RF resistance of the forward-biased PiN diode

1. Premises and conventions

The i layer occupies −W/2 < x < W/2, with the p+ region on the left and the n+ region on the right. Its cross-section A is uniform and all quantities vary along x alone. Current is positive towards +x, which is the forward direction, and q is the positive elementary charge. The premises are as follows.

(a) Injection is high: the electron and hole densities both equal n(x,t), and background doping is neglected beside n.
(b) The mobilities μn and μp and the lifetime τ are constants. Boltzmann statistics hold, so Dn = (kT/q)μn and Dp = (kT/q)μp.
(c) The end regions block minority carriers: Jn = 0 at x = −W/2 and Jp = 0 at x = W/2.
(d) Majority carriers are in quasi-equilibrium across each thin end junction, and their densities in the end regions are fixed.
(e) Displacement current and the series resistance of the end regions are neglected.

Write M = μn + μp and B = (μn − μp)/M, so that |B| < 1. RF quantities are real parts of complex amplitudes multiplied by exp(iωt), with ω = 2πf. The subscript 1 marks such an amplitude. I and J = I/A without subscript denote the bias current and its density.

2. Stored charge and its response

The current densities and continuity equations are

Jn = qμn nE + qDn ∂n/∂x,
Jp = qμp nE − qDp ∂n/∂x,
∂n/∂t = (1/q) ∂Jn/∂x − n/τ,
∂n/∂t = −(1/q) ∂Jp/∂x − n/τ.

Subtracting the continuity equations shows that Jn + Jp is independent of x. Integrating the electron equation over the layer, with Jn = 0 at the left and Jn equal to the total current density at the right, gives for the charge Q = qA ∫ n dx

dQ/dt = (total current) − Q/τ.

The bias therefore stores Q = Iτ. The RF part obeys iωQ1 = I1 − Q1/τ, hence

Q1 = I1τ/(1 + iωτ).

For ωτ ≫ 1 this becomes |Q1| = |I1|/ω to leading order. The total charge is then nearly frozen if |I1|/ω ≪ Iτ. The spatial distribution of Q1 must also be found, because the voltage depends on the local density.

3. Density profile

Multiply the electron continuity equation by μp and the hole equation by μn, then add. The drift terms cancel, leaving

∂n/∂t = D ∂²n/∂x² − n/τ,
D = (μp Dn + μn Dp)/M = 2DnDp/(Dn + Dp).

At the right end Jp = 0 gives qμn nE = qDn ∂n/∂x by the Einstein relation, so the whole current is 2qDn ∂n/∂x. At the left end Jn = 0 similarly gives −2qDp ∂n/∂x. For the bias these conditions read

dn/dx = J/(2qDn) at x = W/2,
dn/dx = −J/(2qDp) at x = −W/2.

Define L = √(Dτ), y = x/L and u = W/(2L). The steady solution is

n = [Jτ/(2qL)] [cosh y/sinh u − B sinh y/cosh u].

Indeed, its slope at the ends is [J/(2qD)](±1 − B), and the definitions of D and B give (1 − B)/D = 1/Dn and (1 + B)/D = 1/Dp. The density is positive throughout, since |B| < 1, |sinh y| < cosh y and 1/cosh u < 1/sinh u.

For the RF part, ∂/∂t becomes iω. With s = √(1 + iωτ), taken with positive real part, the equation is d²n1/dy² = s²n1. The end conditions keep their form with J replaced by J1, so

n1 = [J1τ/(2qLs)] [cosh(sy)/sinh(su) − B sinh(sy)/cosh(su)].

Let a = Re s. Since |cosh(sy)| and |sinh(sy)| are at most cosh(ay), while |sinh(su)| and |cosh(su)| are at least sinh(au),

|n1| ≤ [|J1|τ/(2qL|s|)] (1 + |B|) coth(au).

At fixed I1 the right side tends to zero as ω → ∞. In this limit the density is frozen at every point.

4. Terminal voltage and the RF resistance

For any current density Jt, adding the two carrier currents and solving for the field gives

E = Jt/(qMn) − (kT/q) B (∂n/∂x)/n.

By premise (d), the potential drops across the left and right junctions are (kT/q) ln n(−W/2) and (kT/q) ln n(W/2), apart from constants. Adding them to the integral of E gives the terminal voltage

V = Jt ∫ dx/(qMn) + (kT/q)[(1 − B) ln n(W/2) + (1 + B) ln n(−W/2)] + constant.

Its first-order variation is

V1 = J1 ∫ dx/(qMn) − J ∫ n1 dx/(qMn²) + (kT/q)[(1 − B) n1(W/2)/n(W/2) + (1 + B) n1(−W/2)/n(−W/2)].

Here n is the bias profile. As ω → ∞ every term with n1 vanishes, and V1/I1 tends to the RF resistance

R = ∫ dx/(qAMn), integrated from −W/2 to W/2.

5. Short i layer

Let W/L → 0 in this expression, with the mobility ratio fixed. In the bracket of the steady profile the first term tends to 1/u and the second tends to zero, so n → Jτ/(qW) = Iτ/(qAW) to leading order. Therefore

R → W²/[(μn + μp)Iτ].

The area has cancelled.

6. Equal mobilities and finite W/L

Set μn = μp = μ. Then B = 0, M = 2μ, D = (kT/q)μ, and the bias profile is

n = [Iτ/(2qAL)] cosh y/sinh u.

Insertion into R, with dx = L dy, gives

R = [L²/(μIτ)] sinh u ∫ dy/cosh y, integrated from −u to u.

The prefactor is L²/(μτI) = D/(μI) = kT/(qI). The derivative of arctan(sinh y) is cosh y/(1 + sinh² y) = 1/cosh y, so the integral equals 2 arctan(sinh u). The result is

R = (2kT/qI) sinh(W/2L) arctan[sinh(W/2L)].

R does not contain A at fixed I. For small u, the series sinh u = u + u³/6 + u⁵/120 + … and arctan(sinh u) = u − u³/6 + u⁵/24 + … give

sinh u arctan(sinh u) = u²(1 + u⁴/45 + …).

The leading term reproduces W²/(2μIτ), and the first relative correction is u⁴/45.

7. Frequency and amplitude conditions

For equal mobilities, substituting n and n1 into V1 yields the small-signal impedance

Z = (2kT/qI) { sinh u arctan(sinh u) + tanh u coth(su)/s − [sinh² u/(s sinh(su))] K },
K = ∫ cosh(sy)/cosh² y dy, integrated from 0 to u.

At ω = 0, s = 1 and K = arctan(sinh u). The first and third terms cancel, and Z = 2kT/(qI). This equals the slope dV/dI of the static characteristic: n is proportional to I, so the integral term in V is constant and the junction terms add (2kT/q) ln I.

At finite frequency the second term is the junction contribution. Its ratio to the first has magnitude |coth(su)|/[|s| cosh u arctan(sinh u)]. Because arctan(sinh u) is the integral of 1/cosh y from 0 to u, it is at least u/cosh u. The ratio is therefore at most coth(au)/(|s|u).

For the third term, |K| ≤ sinh(au)/a. Its ratio to the first is at most sinh u/[a|s| arctan(sinh u)]. Since a² − (Im s)² = 1, a ≥ |s|/√2. For W ≤ 2L, the factor sinh u/arctan(sinh u) is at most 1.36, its value at u = 1.

Both ratios are thus small for W ≤ 2L when |s|u ≫ 1. This implies |s| ≫ 1 and hence ωτ ≫ 1, so the condition becomes

ω ≫ 4D/W².

It is at least as strict as ωτ ≫ 1, because 4D/W² = 1/(u²τ) ≥ 1/τ. It states that the diffusion length √(D/ω) is much smaller than W/2.

The density equation and its end conditions are linear, so n1 is proportional to I1 as long as the total density stays positive. The voltage is nonlinear in the density through 1/n and ln n. Linearising these terms is justified if |n1| ≪ n at every point. At the ends this reads

(|I1|/I) |tanh u coth(su)/s| ≪ 1.

Integrated over the layer, the same condition gives |Q1| ≪ Q, which for ωτ ≫ 1 is |I1|/ω ≪ Iτ.

8. Numerical illustration: a GaAs MMIC switch model

Take τ = 10 ns, W = 4 µm, A = 2500 µm², T = 300 K, I = 10 mA and f = 10 GHz. The model assumes equal mobilities μ = 700 cm²/(V s) and a background doping of 10¹⁵ cm⁻³. The following resistances belong to this equal-mobility model.

The diffusion constant is D = 18.1 cm²/s, giving L = 4.25 µm and u = 0.470. The stored charge is Iτ = 100 pC. The RF resistance is

R = (2kT/qI) sinh u arctan(sinh u) = 1.14 Ω.

The short-layer formula gives 1.14 Ω; the finite-W/L result is larger by 0.10 percent.

The frequency parameters are ωτ = 628 and |s|u = 11.8. The full expression for Z has real part 1.21 Ω, which exceeds R by 5.6 percent at this finite frequency.

The real part of the full impedance Z is compared with the RF resistance R as the frequency varies, with W = 4 µm, τ = 10 ns, μ = 700 cm²/(V s), T = 300 K and I = 10 mA held fixed. It falls from the static value 2kT/(qI) = 5.17 Ω towards R. At ω = 4D/W², which is f = 0.0720 GHz, it still lies visibly above R, and it comes close only well beyond that frequency.

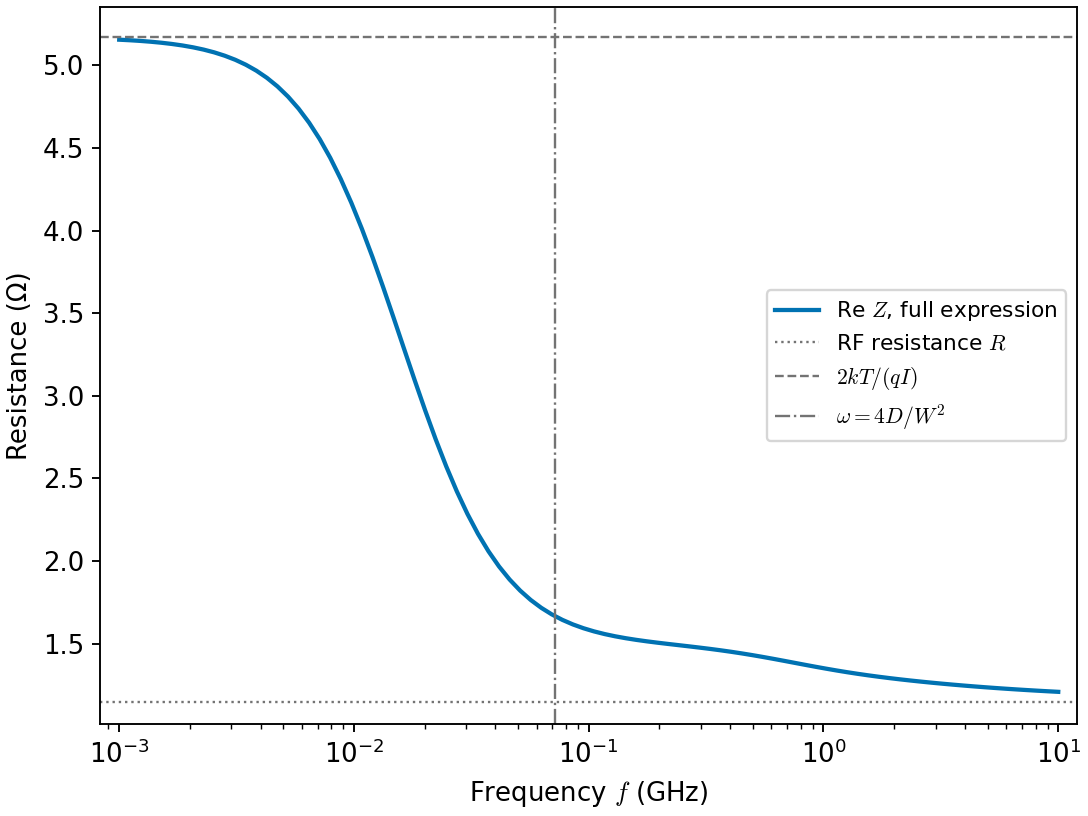

The density is smallest at the centre, where n = 6.02 × 10¹⁶ cm⁻³, more than ten times the assumed doping. With the static dielectric constant 12.87 of GaAs at 300 K (compiled value, Rakita 2019), the ratio of displacement to conduction current there is ωε/(2qμn) = 0.0053, below one hundredth.

For an RF amplitude |I1| = 30 mA, larger than the bias current, the charge modulation is |Q1|/Q = 0.0048 and the density modulation at the ends is |n1|/n = 0.052. The stored charge thus carries an RF current larger than the bias, while the density at the ends changes by less than one tenth.